# A moving neutralisation front between acid and quencher of unequal diffusivity

## 1. Premises and conventions

I want the position, during a bake, of the boundary between the acid-rich and the base-rich part of a resist. I write $h(x,t)$ for the number density of acid and $q(x,t)$ for that of the base, the quencher. The time $t$ counts from the start of the bake. The axis $x$ points from the exposed into the unexposed region, with the exposure edge at $x=0$. My error functions are

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-s^2}\,ds,\qquad \operatorname{erfc}z=1-\operatorname{erf}z,$$

so that $1+\operatorname{erf}z=\operatorname{erfc}(-z)$.

**P1, geometry.** The medium is an unbounded continuum at rest, and the densities depend on the single coordinate $x$.

**P2, transport.** Acid and base obey Fick's law with constant diffusivities $D_a>0$ and $D_b>0$. There is no drift and no cross-diffusion.

**P3, reaction.** One acid and one base neutralise each other irreversibly, at the rate $khq$ per unit volume. The product is inert, and there is no other source or loss during the bake.

**P4, initial step.** The quencher is loaded at a uniform density $Q>0$. Exposure makes acid at a density $H>Q$ in $x<0$ and none in $x>0$. I let the overlapping acid and base neutralise each other before any transport. The bake therefore starts with acid alone, at the net density $h_0=H-Q$, in $x<0$, and with base alone, at $q_0=Q$, in $x>0$.

**P5, fast reaction.** I take the limit $k\to\infty$. I assume that the densities stay bounded and converge to fields that are continuous for $t>0$. I also assume that one smoothly moving point $x_f(t)$, the front, separates the region with acid on the left from the region with base on the right, and that each field is smooth up to the front on its own side.

**P6, far field and start.** At each $t>0$ the densities approach their initial values, and their gradients approach zero, at least exponentially as $|x|\to\infty$. The step is attained at $t\to0$ in the sense that the departure of each density from its initial profile, taken in magnitude and integrated with the weight $1+|x|/x_0$, tends to zero. Here $x_0$ is any fixed length.

## 2. From the rate equations to a moving boundary

At finite $k$, premises P1 to P3 give

$$\partial_t h=D_a\,\partial_x^2h-khq,\qquad \partial_t q=D_b\,\partial_x^2q-khq. \tag{1}$$

The two reaction terms are equal, so subtraction removes them. With $u=h-q$ I get a conservation law that does not contain $k$:

$$\partial_t u+\partial_x j=0,\qquad j=-\partial_x\Phi,\qquad \Phi=D_ah-D_bq. \tag{2}$$

Its integral form, which says that the content of $u$ in an interval changes by the flux through the ends, carries over to the limit.

To see what the limit does to the product $hq$, I multiply the first of equations (1) by a smooth function $\varphi(x,t)$ that vanishes outside a bounded region of $t>0$. Integration by parts moves all derivatives onto $\varphi$:

$$\iint hq\,\varphi\,dx\,dt=\frac1k\iint h\,\left(\partial_t\varphi+D_a\,\partial_x^2\varphi\right)dx\,dt .$$

The integral on the right stays bounded because $h$ does, so the right side tends to zero. Since $\varphi$ is arbitrary, $hq=0$ in the limit: acid and base do not coexist. By P5, $q=0$ to the left of the front and $h=0$ to the right. On each side equation (2) then involves a single species:

$$\partial_t h=D_a\,\partial_x^2h\quad(x<x_f),\qquad \partial_t q=D_b\,\partial_x^2q\quad(x>x_f). \tag{3}$$

Each density is continuous and vanishes on one side of the front, so

$$h(x_f,t)=q(x_f,t)=0. \tag{4}$$

The front position is a further unknown and needs a further condition. I integrate (2) over an interval of half-width $\epsilon$ that travels with the front. Leibniz's rule gives

$$\frac{d}{dt}\int_{x_f-\epsilon}^{x_f+\epsilon}u\,dx=j_--j_++\dot x_f\,(u_+-u_-),$$

where $+$ and $-$ mark the right and left ends. The left side vanishes as $\epsilon\to0$, because $u$ is smooth up to the front on both sides. What remains is the jump condition

$$j_+-j_-=\dot x_f\,(u_+-u_-). \tag{5}$$

By (4), $u_+=u_-=0$, and the term with the front velocity drops out. On the left $j=-D_a\,\partial_xh$, and on the right $j=D_b\,\partial_xq$. Hence

$$-D_a\,\partial_xh\big|_{x_f^-}=D_b\,\partial_xq\big|_{x_f^+}\equiv J(t). \tag{6}$$

Acid arrives from the left and base from the right at the same rate $J$, which is the number of neutralisations per unit area and time. Equations (3), (4) and (6), with the step of P4, define the moving-boundary problem.

## 3. Why the front moves as the square root of time

I first show that this problem has at most one solution. Since acid and base do not coexist, $\Phi$ is a function of $u$: it equals $D_au$ for $u\ge0$ and $D_bu$ for $u\le0$. This function increases with $u$. Suppose that $u_1$ and $u_2$ are two solutions, with the corresponding $\Phi_1$ and $\Phi_2$, and define

$$w(x,t)=\int_{-\infty}^{x}(u_1-u_2)\,dx'.$$

The flux of each solution is continuous at its front by (6), so I can integrate (2) through both fronts and obtain $\partial_tw=\partial_x(\Phi_1-\Phi_2)$. The two solutions start from the same step and have no flux at infinity, so $w$ vanishes at both ends of the axis. One integration by parts then gives

$$\frac{d}{dt}\,\frac12\int w^2\,dx=-\int(u_1-u_2)(\Phi_1-\Phi_2)\,dx\le0 .$$

The inequality holds because the two factors in the integrand have the same sign. Bounding one factor $w$ by its maximum and integrating the other, I also have

$$\int w^2\,dx\le\int|u_1-u_2|\,dx\;\int|x|\,|u_1-u_2|\,dx,$$

which tends to zero at $t\to0$ by P6. A non-negative quantity that starts at zero and cannot grow stays zero. Thus $w=0$ and $u_1=u_2$.

Now I use scaling. If $u(x,t)$ is a solution, so is $u(sx,s^2t)$ for any $s>0$. Both sides of each equation (3) gain the factor $s^2$, both sides of (6) gain the factor $s$, and (4) and the initial step are unchanged. By uniqueness the two solutions coincide, so $u$ depends on $x$ and $t$ through the single variable

$$\eta=\frac{x}{2\sqrt t}.$$

The front is the point where $u$ changes sign, and it must sit at a fixed value of $\eta$, which I call $a$:

$$x_f(t)=2a\sqrt t. \tag{7}$$

The constant $a$ has the dimension of the square root of a diffusivity. With my axis, $a>0$ means that the acid advances into the unexposed region, and $a<0$ means that the base advances into the exposed region.

## 4. The profiles and the equation for the front

For a function $f(\eta)$ the chain rule gives $\partial_tf=-\eta f'/(2t)$ and $\partial_x^2f=f''/(4t)$. A diffusion equation with diffusivity $D$ becomes

$$Df''+2\eta f'=0 .$$

One integration gives $f'\propto e^{-\eta^2/D}$. A second shows that $f$ is a constant plus a multiple of $\operatorname{erf}(\eta/\sqrt D)$.

On the acid side I need $h\to h_0$ as $\eta\to-\infty$. The combination $1+\operatorname{erf}(\eta/\sqrt{D_a})$ vanishes there, so $h$ is $h_0$ minus a multiple of it. The condition $h=0$ at $\eta=a$ fixes the multiple:

$$h=h_0\left[1-\frac{1+\operatorname{erf}\!\big(x/2\sqrt{D_at}\big)}{1+\operatorname{erf}\!\big(a/\sqrt{D_a}\big)}\right],\qquad x<x_f. \tag{8}$$

On the base side I need $q\to q_0$ as $\eta\to+\infty$, where $\operatorname{erfc}(\eta/\sqrt{D_b})$ vanishes. The condition $q=0$ at $\eta=a$ gives

$$q=q_0\left[1-\frac{\operatorname{erfc}\!\big(x/2\sqrt{D_bt}\big)}{\operatorname{erfc}\!\big(a/\sqrt{D_b}\big)}\right],\qquad x>x_f. \tag{9}$$

In these arguments $x/2\sqrt{Dt}$ means $x/(2\sqrt{Dt})$. Both fractions lie between 0 and 1 on their own sides, so both densities are non-negative.

The derivative of $\operatorname{erf}(x/2\sqrt{Dt})$ with respect to $x$ is $e^{-x^2/(4Dt)}/\sqrt{\pi Dt}$. At the front the exponent is $-a^2/D$. I introduce the abbreviation

$$G(z)=\frac{e^{-z^2}}{\operatorname{erfc}z},$$

and find the two fluxes into the front:

$$-D_a\,\partial_xh\big|_{x_f^-}=\frac{A(a)}{\sqrt{\pi t}},\qquad A(a)=h_0\sqrt{D_a}\;G\!\left(-\frac{a}{\sqrt{D_a}}\right), \tag{10}$$

$$D_b\,\partial_xq\big|_{x_f^+}=\frac{B(a)}{\sqrt{\pi t}},\qquad B(a)=q_0\sqrt{D_b}\;G\!\left(\frac{a}{\sqrt{D_b}}\right). \tag{11}$$

Both fall as $t^{-1/2}$, so the balance (6) holds at all times if $A(a)=B(a)$. Written out, this is

$$\boxed{\;\frac{h_0\sqrt{D_a}\;e^{-a^2/D_a}}{1+\operatorname{erf}\!\big(a/\sqrt{D_a}\big)}=\frac{q_0\sqrt{D_b}\;e^{-a^2/D_b}}{\operatorname{erfc}\!\big(a/\sqrt{D_b}\big)}\;} \tag{12}$$

Equations (7), (8), (9) and (12) are the solution under P1 to P6, for $t>0$.

## 5. One root, and the condition for a stationary front

To see how many roots (12) has, I put it in a form whose monotonicity is visible. In the integral for $\operatorname{erfc}(b/\sqrt D)$, which runs from $b/\sqrt D$ to infinity, I substitute $s=b/\sqrt D+\sqrt D\,\sigma$. Then $s^2=b^2/D+2b\sigma+D\sigma^2$, the factor $e^{-b^2/D}$ comes out, and

$$\sqrt D\;G\!\left(\frac{b}{\sqrt D}\right)=\frac{\sqrt\pi}{2}\,\frac{1}{K(D,b)},\qquad K(D,b)=\int_0^\infty e^{-D\sigma^2-2b\sigma}\,d\sigma. \tag{13}$$

The integrand decreases with $b$ and with $D$ at every $\sigma>0$. Therefore $K$ decreases strictly in both arguments. It runs from infinity at $b\to-\infty$ to zero at $b\to+\infty$. The two sides of (12) are

$$A(a)=\frac{\sqrt\pi}{2}\,\frac{h_0}{K(D_a,-a)},\qquad B(a)=\frac{\sqrt\pi}{2}\,\frac{q_0}{K(D_b,a)}.$$

As $a$ runs over the real axis, $A$ falls strictly from infinity to zero, and $B$ rises strictly from zero to infinity. Their difference is continuous and strictly decreasing, and it takes both signs. Equation (12) therefore has one real root and no other.

Since $G(0)=1$, the difference at $a=0$ is $h_0\sqrt{D_a}-q_0\sqrt{D_b}$. If this is positive the root lies to the right of zero, and if it is negative the root lies to the left:

$$\operatorname{sign}a=\operatorname{sign}\left(h_0\sqrt{D_a}-q_0\sqrt{D_b}\right). \tag{14}$$

In particular, the front is stationary if and only if

$$\boxed{\;h_0\sqrt{D_a}=q_0\sqrt{D_b}\;} \tag{15}$$

By (10) and (11) at $a=0$, each side of (15) is $\sqrt{\pi t}$ times the flux that the species would deliver to an absorbing plane fixed at the exposure edge. The front moves away from the side that would deliver more. At a stationary front neutralisation continues at the rate $J=q_0\sqrt{D_b/(\pi t)}$, and both depletion zones keep widening.

An excess of acid, $h_0>q_0$, does not settle the direction: by (14) the acid retreats whenever $D_b/D_a>(h_0/q_0)^2$. In terms of the loadings of P4, the generated acid density that holds the front in place is

$$H_*=Q\left(1+\sqrt{D_b/D_a}\right). \tag{16}$$

The form (13) also gives the trends. Raising $h_0$ or $D_a$ raises $A$ at every $a$ and moves the root to the right. Raising $q_0$ or $D_b$ raises $B$ and moves it to the left.

Near the balance (15) I can solve for $a$ explicitly. Differentiating the definition of $G$ gives

$$G'(z)=-2z\,G(z)+\frac{2}{\sqrt\pi}\,G(z)^2, \tag{17}$$

so $G'(0)=2/\sqrt\pi$. To first order in $a$, equation (12) reads $h_0\sqrt{D_a}-2h_0a/\sqrt\pi=q_0\sqrt{D_b}+2q_0a/\sqrt\pi$, and

$$a\simeq\frac{\sqrt\pi}{2}\,\frac{h_0\sqrt{D_a}-q_0\sqrt{D_b}}{h_0+q_0}.$$

The premise of this expansion is that $|a|$ is small against both $\sqrt{D_a}$ and $\sqrt{D_b}$.

## 6. Three checks

**Inventories.** The number of pairs neutralised per unit area during the bake is the time integral of $J$:

$$N(t)=\int_0^tJ\,dt'=2\sqrt{t/\pi}\;B(a). \tag{18}$$

I can also count the missing molecules from the profiles. For either sign of $x_f$, the base lost is $q_0x_f+\int_{x_f}^\infty(q_0-q)\,dx$. I need the integral

$$\int_z^\infty\operatorname{erfc}s\,ds=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z,$$

which is verified by differentiating and by noting that both sides vanish at infinity. With (9), the base lost is

$$2q_0a\sqrt t+2q_0\sqrt{D_bt}\left[\frac{G(a/\sqrt{D_b})}{\sqrt\pi}-\frac{a}{\sqrt{D_b}}\right]=2\sqrt{t/\pi}\;B(a).$$

The acid lost is $-h_0x_f+\int_{-\infty}^{x_f}(h_0-h)\,dx$. The same integral, with the sign of the variable reversed, turns this into $2\sqrt{t/\pi}\;A(a)$. Equation (12) is thus also the statement that equal amounts of acid and base have disappeared, as P3 demands.

**First moment.** I multiply (2) by $x$ and integrate over the axis. Integration by parts leaves $\Phi(-\infty)-\Phi(+\infty)=D_ah_0+D_bq_0$ as the rate of change, so

$$\int x\,\big[u(x,t)-u(x,0)\big]\,dx=(D_ah_0+D_bq_0)\,t. \tag{19}$$

The right side does not contain $a$. I use this relation in section 8 as a test of the computed root and profiles.

**Equal diffusivities.** For $D_a=D_b=D$, equation (2) is the linear diffusion equation for $u$. Its solution for the initial step is

$$u=\frac{h_0-q_0}{2}-\frac{h_0+q_0}{2}\operatorname{erf}\frac{x}{2\sqrt{Dt}},$$

and its zero lies at

$$\operatorname{erf}\frac{a}{\sqrt D}=\frac{h_0-q_0}{h_0+q_0}. \tag{20}$$

In (12) the exponentials now cancel and leave $h_0[1-\operatorname{erf}(a/\sqrt D)]=q_0[1+\operatorname{erf}(a/\sqrt D)]$, which rearranges to (20).

## 7. The limit of a bound acid

I represent an acid bound to the polymer by letting $D_a/D_b$ become small. I define

$$\delta=\frac{D_a}{D_b},\qquad r=\frac{q_0}{h_0},\qquad \lambda=-\frac{a}{\sqrt{D_b}},$$

so that $x_f=-2\lambda\sqrt{D_bt}$, and a positive $\lambda$ means that the acid retreats. Dividing (12) by $h_0\sqrt{D_b}$ gives

$$\sqrt\delta\;G\!\left(\lambda/\sqrt\delta\right)=r\,G(-\lambda). \tag{21}$$

By (14), $\lambda>0$ for $\delta<r^2$. For small $\delta$ I therefore need $G$ at large positive argument. Substituting $v=2b\sigma$ in (13), with $z=b/\sqrt D>0$, I get

$$\frac{\sqrt\pi\,z}{G(z)}=\int_0^\infty e^{-v}\,e^{-v^2/(4z^2)}\,dv .$$

The second exponential is less than 1, so $G(z)>\sqrt\pi\,z$. The bounds $1-y\le e^{-y}\le1-y+y^2/2$ for $y\ge0$ place the integral between $1-1/(2z^2)$ and $1-1/(2z^2)+3/(4z^4)$. Hence

$$G(z)=\sqrt\pi\,z\left[1+\frac{1}{2z^2}+O(z^{-4})\right]. \tag{22}$$

**Leading order.** At fixed $\lambda>0$ the left side of (21) tends to $\sqrt\pi\,\lambda$ as $\delta\to0$. The limiting equation is $\sqrt\pi\,\lambda_0=rG(-\lambda_0)$, or

$$\sqrt\pi\,\lambda_0\,e^{\lambda_0^2}\,(1+\operatorname{erf}\lambda_0)=r. \tag{23}$$

Its left side rises from zero to infinity for $\lambda_0\ge0$, so there is one positive root for every $r>0$. Because $G(z)>\sqrt\pi\,z$, the root of (21) lies below $\lambda_0$. By the trends of section 5 it increases as $\delta$ decreases. It therefore converges, and its limit satisfies (23). The factors that multiply $\sqrt\pi\,\lambda_0$ in (23) exceed 1, so for $\delta<r^2$

$$0<\lambda<\lambda_0<\frac{r}{\sqrt\pi}. \tag{24}$$

An immobile acid thus loses ground to a mobile base at any finite $h_0$, and the distance lost is less than $2r\sqrt{D_bt/\pi}$.

I can recover (23) by setting $D_a=0$ from the start. The acid then keeps its density $h_0$ until the front arrives. I give up the continuity of $h$ in P5 and keep $q=0$ at the front. In the jump condition (5) I now have $u_-=h_0$, $u_+=0$ and $j_-=0$, so

$$D_b\,\partial_xq\big|_{x_f^+}=-h_0\,\dot x_f .$$

The arriving base is spent on the acid that the front sweeps over. With (11) and $\dot x_f=a/\sqrt t$ this becomes $B(a)=-\sqrt\pi\,h_0a$, which is (23).

**How the jump forms.** For $\delta>0$ the acid density is still zero at the front. I put $z=\lambda/\sqrt\delta$ and $y=(x_f-x)/(2\sqrt{D_at})$ in (8):

$$1-\frac{h}{h_0}=\frac{\operatorname{erfc}(z+y)}{\operatorname{erfc}z}=e^{-2zy-y^2}\,\frac{G(z)}{G(z+y)}.$$

As $z\to\infty$ at fixed $2zy$, both $e^{-y^2}$ and the ratio of the $G$ functions tend to 1. This leaves

$$h\simeq h_0\left[1-e^{-(x_f-x)/\ell}\right],\qquad \ell=\frac{D_a}{|\dot x_f|}=\frac{2D_at}{|x_f|}. \tag{25}$$

The acid recovers over a layer whose width vanishes with $D_a$. The flux through its front edge, $D_ah_0/\ell=h_0|\dot x_f|$, stays finite and equals the sweeping term of the immobile case.

**First correction.** With (22), equation (21) becomes

$$\sqrt\pi\left[\lambda+\frac{\delta}{2\lambda}+O(\delta^2)\right]=r\,G(-\lambda).$$

I insert $\lambda=\lambda_0+\lambda_1\delta$. By (17) and $G(-\lambda_0)=\sqrt\pi\,\lambda_0/r$, the derivative of the right side with respect to $\lambda$ at $\lambda_0$ is $-2\sqrt\pi\,\lambda_0^2(1+1/r)$. The terms of first order in $\delta$ give $\lambda_1+1/(2\lambda_0)=-2\lambda_0^2(1+1/r)\,\lambda_1$, and so

$$\lambda=\lambda_0-\frac{\delta}{2\lambda_0\left[1+2\lambda_0^2(1+1/r)\right]}+O(\delta^2). \tag{26}$$

The premise here is large $z$, that is $\delta\ll\lambda_0^2$.

## 8. Numerical illustration: polymer-bound acid against a small mobile amine

I take a model resist with four assumed parameters, so every result below belongs to the model. The assumed generated acid density is $H=$ 0.25 nm⁻³, and the assumed amine loading is $Q=$ 0.05 nm⁻³. The assumed diffusivities are $D_a=$ 0.01 nm²/s for the polymer-bound acid and $D_b=$ 10 nm²/s for the amine. The bake lasts 60 s.

**Direction.** The net densities are $h_0=$ 0.20 nm⁻³ and $q_0=$ 0.05 nm⁻³, so $r=$ 0.25 and $\delta=$ 0.0010. The acid is the more abundant species, but the supply ratio $h_0\sqrt{D_a}/(q_0\sqrt{D_b})$ is 0.126, which is below 1. By (14) the front moves into the exposed region. To hold it still I would need, by (16), $H_*=$ 1.63 nm⁻³, which is 6.52 times the assumed $H$.

**Position.** The root of (21) is $\lambda=$ 0.1188. With $2\sqrt{D_bt}=$ 49.0 nm, the front ends the bake at $x_f=$ −5.82 nm. The immobile-acid equation (23) gives $\lambda_0=$ 0.1222 and $x_f=$ −5.99 nm, which overstates the retreat by 2.9 %. The expansion parameter $\delta/\lambda_0^2$ is 0.067, and the corrected formula (26) gives $\lambda=$ 0.1186. Both retreats are below the bound of 6.91 nm that follows from (24).

**Profiles.** By (8), the acid reaches half of $h_0$ at 0.137 nm to the left of the front. The layer formula (25) gives 0.143 nm for this distance. By (9), the amine reaches half of $q_0$ at 25.7 nm to the right of the front.

**Balances.** Equation (18) gives $N=$ 1.202 pairs per nm². The strip swept by the front accounts for 1.164 acid molecules per nm², and the depleted layer to its left for 0.039 per nm². Numerical integration of the amine profile gives a loss of 1.202 per nm², equal to $N$. The left side of (19), integrated numerically over the profiles, is 30.12 nm⁻¹, and its right side is 30.12 nm⁻¹.

**Effect of the binding.** I keep $H$, $Q$, $D_b$ and the bake time fixed and assume other values of $D_a$. The first row comes from (23) with $N=h_0|x_f|$, and the others from (21) and (18).

| $D_a$ (nm²/s) | Supply ratio | $\lambda$ | $x_f$ (nm) | $N$ (nm⁻²) |
|---|---|---|---|---|
| 0 | 0 | 0.122 | −5.99 | 1.197 |
| 0.01 | 0.126 | 0.119 | −5.82 | 1.202 |
| 0.1 | 0.400 | 0.0935 | −4.58 | 1.240 |
| 0.625 | 1 | 0 | 0 | 1.382 |
| 10 | 4 | −0.595 | 29.2 | 2.425 |

The front position rises with $D_a$ and passes through zero at $D_a=r^2D_b$, as (15) requires. The last row satisfies (20). In this model an acid as mobile as the amine would push the front 29.2 nm into the unexposed region, whereas the polymer-bound acid, at the same densities, gives up 5.82 nm of the exposed region.

The flux balance (12) connects these cases, and I plot the front position that it gives at the end of the 60 s bake against $D_a$, with $H=$ 0.25 nm⁻³, $Q=$ 0.05 nm⁻³ and $D_b=$ 10 nm²/s held fixed. As $D_a$ decreases the curve levels off at the immobile-acid value of −5.99 nm, and the front advances only above $D_a=$ 0.625 nm²/s. The first-order expansion of section 5 touches the curve at this stationary point, but it overstates the retreat of a slow acid and understates the advance of a fast one.

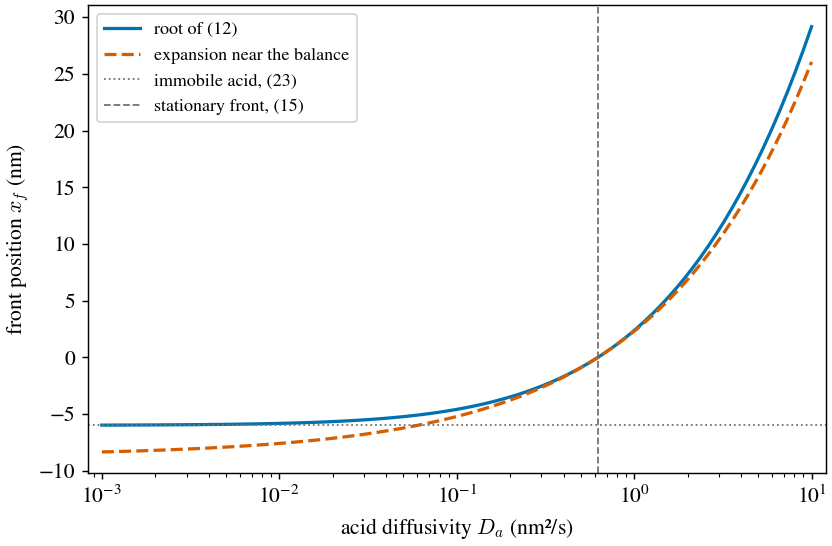

